# Weighing an energy gap by counting ions

The two lowest rotational levels of H$_3^+$ both have $J=1$. The lower holds only para ions (total proton spin 1/2), the upper only ortho ions (spin 3/2) and has twice as many states. Spectral lines give the gap $\Delta$ between them through frequencies. Counting gives it through populations: if only these two levels are occupied at temperature $T$, the ortho-to-para ratio is

$$R=2\,e^{-\Delta/k_BT},\qquad\text{so}\qquad \Delta=k_BT\ln(2/R).$$

The figure tests this second route on levels calculated for a rigid top with vibrationally averaged constants, where $\Delta=22.8$ cm$^{-1}$, or $\Delta/k_B=32.8$ K. Ortho and para ions are assumed to be in equilibrium, which in practice requires collisions that exchange protons.

## Counting and temperature

**1. What mixture of ions gives the most precise gap?**

Read the temperature at the lowest point of either salmon curve and put it into $R$. Only about one ion in eight is ortho there. The ratio itself is known best when the two kinds are nearly equal in number, as they are at 50 K, but the gap depends on $\ln(2/R)$. On the warm side this logarithm is small, so a given relative error of $R$ becomes a large fraction of it. On the cold side the logarithm is large, but too few ortho ions are left to count. The minimum balances the two losses.

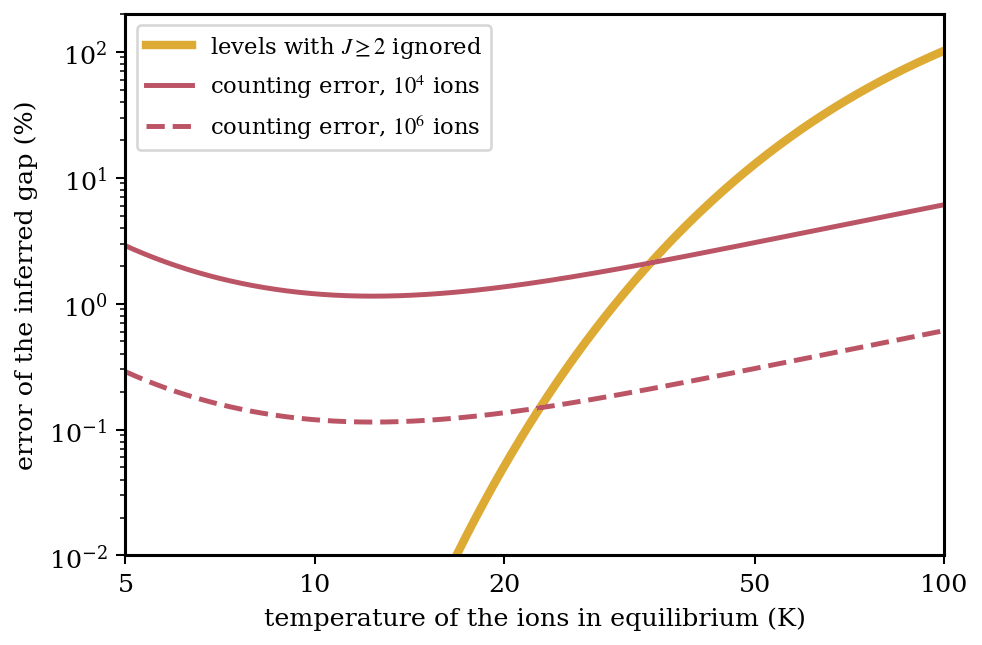

**2. How good must the thermometer be to match the best point of the dashed curve?**

The inferred gap is proportional to $T$ at fixed $R$, so a relative error of the temperature passes undiminished into the gap. The dashed minimum lies just above 0.1%. The same percentage of the temperature below it is between 0.01 and 0.02 K. The curves take $T$ as exact; with a poorer thermometer, a million ions would not deliver the precision drawn.

## Counting against spectroscopy

**3. At 50 K, a million ions are counted and the two-level formula is used. Will the result agree with the gap from spectral lines?**

No. At 50 K the yellow curve stands at about 13%, the dashed one at about 0.3%: the shift is some forty times the counting error. Its direction follows from the levels. The first one above the $J=1$ pair is again para, so it adds para ions and lowers $R$. The formula reads a lower $R$ as a wider gap, and returns about $22.8\times1.13\approx25.8$ cm$^{-1}$. More ions would only make the disagreement more certain.

**4. Can that disagreement reveal which level causes it?**

Yes, through its growth with temperature. Suppose one para level, at an energy $k_B\theta$ above the lowest, does most of the damage. While its population is small, the fractional shift of the gap is proportional to $T e^{-\theta/T}$: the exponential is the extra population, and the factor $T$ comes from converting a logarithm into an energy.

The yellow curve leaves the lower edge, at 0.01%, near 17 K and reaches 1% near 30 K. Hence

$$\theta\approx\frac{\ln(100\times17/30)}{1/17-1/30}\ \text{K}\approx160\ \text{K},$$

or about 110 cm$^{-1}$. With $K$ the size of the projection of $J$ on the molecule's normal, the calculated para levels $(J,K)=(2,2)$ and $(2,1)$ lie about 106 and 174 cm$^{-1}$ above the lowest level. The steepness therefore points to $(2,2)$.

This turns the error into a measurement. Take $\Delta$ from spectral lines, subtract it from the counted value at several temperatures, and the difference gives the energy of a level that was never counted separately. The useful range starts to the right of the crossing between the yellow curve and the salmon curve for your number of ions. Compare the two crossings to see how many kelvins a hundredfold larger sample gains.